## Leakage past a partial-depth back-side trench

I want the probability that a carrier generated at the back surface of a pixel, close to an isolation trench, is collected by the neighbour on the other side.

### Premises

- The field-free silicon layer fills $0<y<d$ and is laterally unbounded. The back surface is $y=0$ and the front plane is $y=d$.
- One straight trench of zero thickness runs from the back surface to depth $h$, with $0<h<d$. The gap $h<y<d$ above it is open.
- The back surface and both trench faces reflect carriers.
- The front plane collects every carrier that reaches it. The pixel border there lies in the plane of the trench.
- Carriers diffuse independently with a constant, isotropic coefficient $D$. There is no recombination in the layer.

I measure $s$ from the trench plane, positive on the side where the carrier starts. Nothing depends on the coordinate along the trench, so the problem is two-dimensional. Let $u(s,y)$ be the probability that a carrier starting at $(s,y)$ is finally collected at $s<0$. "Crossing" means this final outcome, however often the carrier passes through the gap on the way. The wanted quantity is $P(s)=u(s,0)$.

### Boundary-value problem

In a short time $\tau$ the displacement has zero mean, variance $2D\tau$ along each axis and no correlation between axes. Averaging $u$ over the first step must return $u$:

$$u=\langle u(\mathbf r+\boldsymbol\delta)\rangle=u+D\tau\,\nabla^2u+o(\tau)\quad\Rightarrow\quad \nabla^2u=0 .$$

The diffusion coefficient has dropped out. A reflecting wall gives $\partial u/\partial n=0$. On the front plane $u=0$ for $s>0$ and $u=1$ for $s<0$.

The trench is vertical and has no thickness, so it does not affect the motion along $y$. That motion is diffusion between a reflecting wall at $0$ and an absorbing one at $d$, and it ends at $d$ with probability one. Every carrier is therefore collected on one side or the other. Mirroring the starting point exchanges the two sides, hence

$$u(-s,y)=1-u(s,y),\qquad u(0,y)=\tfrac12\quad(h<y<d).$$

I can now work in the half-strip $s>0$, $0<y<d$ alone, with

- $u=0$ on the front plane,
- $u=\tfrac12$ on the gap,
- $\partial u/\partial n=0$ on the back surface and the trench.

A bounded harmonic function with these conditions is unique. Its average along the diffusing path stays constant until the carrier hits the front or the gap, so its starting value equals the mean of the prescribed values at the stopping point. The single points where conditions change are hit with probability zero.

The value $\tfrac12$ on the gap also says that a carrier which reaches the gap has an even chance of ending on either side. The probability of reaching the gap at all is thus $2P$.

### Mapping the half-strip

I set

$$v=\frac{\pi s}{2d},\qquad \theta=\frac{\pi y}{2d},\qquad a=\frac{\pi h}{2d},\qquad \kappa=\cos a,$$

and define

$$q=\frac{\kappa}{\cosh(v+i\theta)} .$$

Since $\cosh(v+i\theta)=\cosh v\cos\theta+i\sinh v\sin\theta$, the half-strip $v>0$, $0<\theta<\pi/2$ goes to the open first quadrant under $\cosh$. Its reciprocal, times $\kappa>0$, fills the open fourth quadrant. The edges go as follows:

| Edge | $q$ |
|---|---|
| back surface, $\theta=0$ | $\kappa/\cosh v$, between $0$ and $\kappa$ |
| trench, $v=0$, $\theta<a$ | $\kappa/\cos\theta$, between $\kappa$ and $1$ |
| gap, $v=0$, $\theta>a$ | $\kappa/\cos\theta$, above $1$ |
| front plane, $\theta=\pi/2$ | $-i\kappa/\sinh v$, negative imaginary axis |

The factor $\kappa$ puts the trench tip at $q=1$. This is the branch point of the arcsine, so I take $\alpha-i\beta=\arcsin q$, that is

$$q=\sin(\alpha-i\beta)=\sin\alpha\cosh\beta-i\cos\alpha\sinh\beta .$$

This relation maps $0<\alpha<\pi/2$, $\beta>0$ one-to-one onto the fourth quadrant. Its edges are:

- $\beta=0$, where $q=\sin\alpha$ lies between $0$ and $1$: back surface and trench together;
- $\alpha=\pi/2$, where $q=\cosh\beta>1$: the gap;
- $\alpha=0$, where $q=-i\sinh\beta$: the front plane.

As the real part of an analytic function of $s+iy$, $\alpha$ is harmonic. It equals $0$ on the front plane and $\pi/2$ on the gap. On the back surface and the trench $\beta$ is constant, so its tangential derivative vanishes, and by the Cauchy–Riemann equations the normal derivative of $\alpha$ vanishes too. Since $\alpha$ is bounded, $\alpha/\pi$ is the unique solution:

$$u(s,y)=\frac1\pi\,\mathrm{Re}\,\arcsin\frac{\cos(\pi h/2d)}{\cosh[\pi(s+iy)/2d]} .$$

For a form in real quantities I use $|q\pm1|=\cosh\beta\pm\sin\alpha$, which follows from

$$(\sin\alpha\cosh\beta\pm1)^2+\cos^2\alpha\sinh^2\beta=(\cosh\beta\pm\sin\alpha)^2 .$$

Subtracting the two moduli gives $\sin(\pi u)=\tfrac12\left(|q+1|-|q-1|\right)$.

### Carriers starting at the back surface

At $y=0$ the argument is real and smaller than one, so

$$\sin(\pi P)=\frac{\cos(\pi h/2d)}{\cosh(\pi s/2d)} .$$

Here $0<\pi P<\pi/2$, and therefore $\tan(\pi P)=\kappa/\sqrt{\cosh^2v-\kappa^2}$. With $\cosh^2v-\cos^2a=\sinh^2v+\sin^2a$ this becomes

$$\boxed{P(s)=\frac1\pi\arctan\frac{\cos(\pi h/2d)}{\sqrt{\sinh^2(\pi s/2d)+\sin^2(\pi h/2d)}}}$$

Right beside the trench, $s\to0$, the argument is $\cot a$, and

$$P(0)=\frac1\pi\left(\frac\pi2-\frac{\pi h}{2d}\right)=\frac12\left(1-\frac hd\right).$$

### Check without a trench

For $h=0$ I can solve the half-strip by separation of variables. Now $u=\tfrac12$ on the whole edge $s=0$, and the modes that meet the other conditions are $\cos(k_ny)\,e^{-k_ns}$ with $k_n=(2n+1)\pi/2d$. Their coefficients are

$$a_n=\frac2d\int_0^d\frac12\cos(k_ny)\,dy=\frac{2(-1)^n}{(2n+1)\pi}.$$

At $y=0$ the sum is the arctangent series:

$$P_0=\sum_{n=0}^\infty a_ne^{-(2n+1)v}=\frac2\pi\arctan e^{-v}=\frac1\pi\arctan\frac1{\sinh v}.$$

The last step is the double-angle formula for the tangent. The boxed result gives the same expression at $h=0$.

### What the trench gains

Let $r=P/P_0$ be the leakage relative to the same layer without a trench. With $p=1/\cosh v$,

$$r=\frac{\arcsin(\kappa p)}{\arcsin p},\qquad \frac{d\ln r}{d\ln p}=\frac{\tan\varphi_1}{\varphi_1}-\frac{\tan\varphi_2}{\varphi_2},$$

where $\sin\varphi_1=\kappa p$ and $\sin\varphi_2=p$. Since $\varphi_1<\varphi_2$ and $\tan\varphi/\varphi$ increases on $(0,\pi/2)$, $r$ falls with $p$ and so rises with $s$. Its end values are

$$r\to1-\frac hd\quad(s\to0),\qquad r\to\cos\frac{\pi h}{2d}\quad(s\to\infty).$$

The trench suppresses leakage by the largest factor for carriers generated right beside it.

The sine form also inverts directly. To hold the leakage at distance $s$ to a target $P_*$ with $0<P_*<P_0(s)$, the trench needs the depth

$$h_*=\frac{2d}\pi\arccos\left[\sin(\pi P_*)\cosh\frac{\pi s}{2d}\right].$$

### Numerical illustration

I take a silicon layer with $d=$ 2 µm and a trench with $h=$ 1.5 µm. Blue light enters through the back, and I place its carriers at the back surface, $s=$ 1 µm from the trench. Then $\pi s/2d=$ 0.785 and $\cos(\pi h/2d)=$ 0.383, which give

$$P=0.0933,\qquad P_0=0.272,\qquad r=0.343.$$

The relative leakage $r$ lies between its two end values, 0.250 beside the trench and 0.383 far from it. The probability that the carrier reaches the gap at all is $2P=$ 0.187. To bring the leakage at this distance down to $P_*=$ 0.05, the trench must be $h_*=$ 1.73 µm deep. These numbers belong to the model defined by the premises above.

Compared with the layer without a trench, trenches of depth $h=d/4$, $d/2$ and $3d/4$ lower the leakage $P(s)$ at every distance, plotted here for carriers starting at the back surface with $d=$ 2 µm held fixed. The curves are furthest apart at $s=0$, where $P=\tfrac12(1-h/d)$, and draw together as they fall with distance.

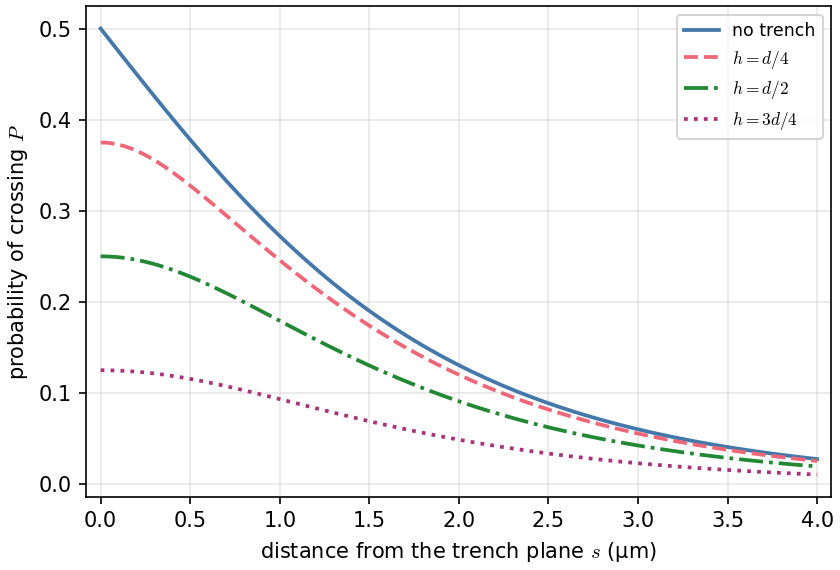

